# Doped SrTiO₃: which way does the electron-phonon coupling move?

**The question.** In Nb-doped SrTiO₃, free electrons and longitudinal optical (LO) phonons form coupled modes. How does the coupling of an electron to the phonon-like mode respond to Nb content, electron mass and static dielectric constant?

## The model

Take one undamped polar branch with transverse and longitudinal frequencies $\omega_T<\omega_L$, and wavevectors $q$ so small that the electrons respond as a uniform plasma. The relative dielectric function is

$$\varepsilon(\omega)=\varepsilon_\infty\left[\frac{\omega^2-\omega_L^2}{\omega^2-\omega_T^2}-\frac{\omega_p^2}{\omega^2}\right],\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0\varepsilon_\infty m^*}.$$

Setting $\varepsilon=0$ gives a quadratic in $\omega^2$:

$$\omega_\pm^2=\tfrac12\left[\omega_L^2+\omega_p^2\pm\sqrt{(\omega_L^2+\omega_p^2)^2-4\omega_p^2\omega_T^2}\right].$$

The screened interaction in volume $V$ is $e^2/(\varepsilon_0Vq^2\varepsilon(\omega))$. Exchange of a boson $j$ with vertex $M_j$ contributes $2\omega_j|M_j|^2/[\hbar(\omega^2-\omega_j^2)]$, whose residue at $\omega_j$ is $|M_j|^2/\hbar$. Matching residues gives

$$|M_\pm|^2=\frac{e^2\hbar}{\varepsilon_0Vq^2\,|\partial\varepsilon/\partial\omega|_{\omega_\pm}},\qquad \frac{1}{|\partial\varepsilon/\partial\omega|_{\omega_\pm}}=\frac{\omega_\pm\,|\omega_\pm^2-\omega_T^2|}{2\varepsilon_\infty(\omega_+^2-\omega_-^2)}.$$

Without free electrons, the last expression becomes $(\omega_L^2-\omega_T^2)/(2\varepsilon_\infty\omega_L)$, which gives the Fröhlich coupling $|M_0|^2$.

**Inputs.** Compiled values are $a=$ 3.905 Å (Zhang 2017), $\varepsilon_s=$ 310 (room temperature, Hong 2013) and $\varepsilon_\infty=$ 5.2 (Pishtshev 2010). Assumed model parameters are $\hbar\omega_L=$ 100 meV, $m^*=$ 2 $m_e$ and one free electron per Nb atom. Nb replaces a fraction $x$ of the Ti atoms, one per cubic cell, so $n=x/a^3$. Doping changes $n$ alone. The Lyddane-Sachs-Teller relation, $\omega_T^2=\omega_L^2\varepsilon_\infty/\varepsilon_s$, gives $\hbar\omega_T=$ 13.0 meV.

## Change 1: add a little Nb

Raise $x$ from zero to 0.1 %, so that $\hbar\omega_p=$ 47.2 meV, below $\hbar\omega_L$.

**Pause and predict:** do the added electrons weaken the coupling to the phonon-like mode?

**Reasoning.** For small $\omega_p$, the phonon-like mode is $\omega_+$, which starts from $\omega_L$. At $\omega_L$ the lattice term in $\varepsilon$ is zero and the electron term is negative. The lattice term is positive above $\omega_L$, so the zero of $\varepsilon$ moves up. Expanding the coupling to first order in $\omega_p^2$ gives

$$\frac{|M_+|^2}{|M_0|^2}\approx1+\frac{\omega_p^2}{2\omega_L^2}\left(1+\frac{3\omega_T^2}{\omega_L^2}\right).$$

The sign is positive: the vertex is antiscreened.

**Calculation.** The expansion predicts a factor of 1.117; the full formula gives 1.111. The mode energy rises from 100 to 110 meV.

## Change 2: double the electron mass

Keep $x=$ 0.1 % and double $m^*$.

**Pause and predict:** what happens to the extra coupling found above?

**Reasoning.** Mass enters through $n/m^*$, so doubling it halves $\omega_p^2$. To first order, the excess over the undoped coupling halves too.

**Calculation.** The excess $|M_+|^2/|M_0|^2-1$ falls from 0.111 to 0.0568. Heavier electrons reduce the antiscreening.

## Change 3: double a high Nb content

Restore the original mass and go from $x=$ 5 % to 10 %. Now $\hbar\omega_p$ rises from 334 to 472 meV, above $\hbar\omega_L$ at both ends.

**Pause and predict:** does the phonon-like coupling keep growing?

**Reasoning.** For $\omega_p\gg\omega_L$, the phonon-like mode is $\omega_-$. Expansion gives $\omega_-^2\approx\omega_T^2[1-(\omega_L^2-\omega_T^2)/\omega_p^2]$ and $\omega_+^2\approx\omega_p^2$, hence

$$\frac{|M_-|^2}{|M_0|^2}\to\frac{\omega_L\omega_T^3}{\omega_p^4}.$$

The mode approaches $\omega_T$ from below while its coupling vanishes as $1/n^2$. Doubling $n$ should therefore cut the coupling to about one quarter.

**Calculation.** The full formula gives a factor of 0.277. The mode energy rises from 12.4 to 12.7 meV, and at the higher content $|M_-|^2/|M_0|^2$ is 3.94 × 10⁻⁶.

The plot below shows the coupling of both modes against Nb content, from the full formula with $m^*=$ 2 $m_e$, $\hbar\omega_L=$ 100 meV, $\varepsilon_s=$ 310 and $\varepsilon_\infty=$ 5.2 held fixed. The vertical line marks $\omega_p=\omega_L$, at $x=$ 0.45 %; the phonon-like mode is the upper one well to its left and the lower one well to its right. The upper curve rises with Nb content, whereas the lower one lies far beneath it and falls steeply at high content.

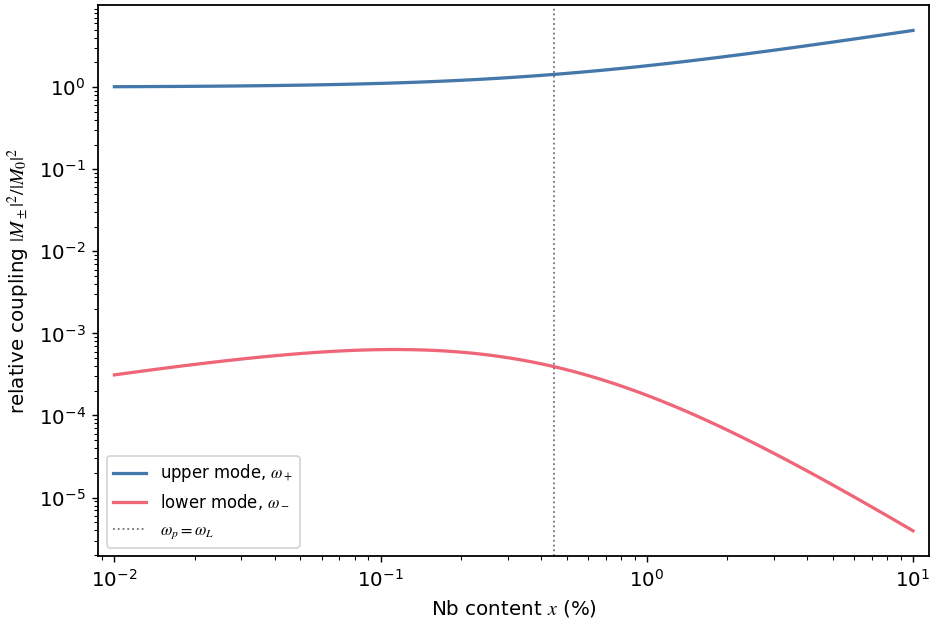

## Change 4: double the static dielectric constant

Stay at $x=$ 10 %, and double $\varepsilon_s$ with $\omega_L$ and $\varepsilon_\infty$ fixed.

**Pause and predict:** does a more polarizable lattice couple more strongly?

**Reasoning.** The relation for $\omega_T$ shows that $\omega_T^2$ halves. In the high-density limit $|M_-|^2\propto\omega_T^3(\omega_L^2-\omega_T^2)$. The first factor shrinks by $2^{-3/2}$, while the bracket grows by a factor of 1.009. The predicted product is 0.357.

**Calculation.** The full formula gives 0.356, a decrease. In the undoped crystal the bracket stands alone, so the same change slightly *increases* $|M_0|^2$. The sign of the response to $\varepsilon_s$ is thus opposite in the undoped and heavily doped models.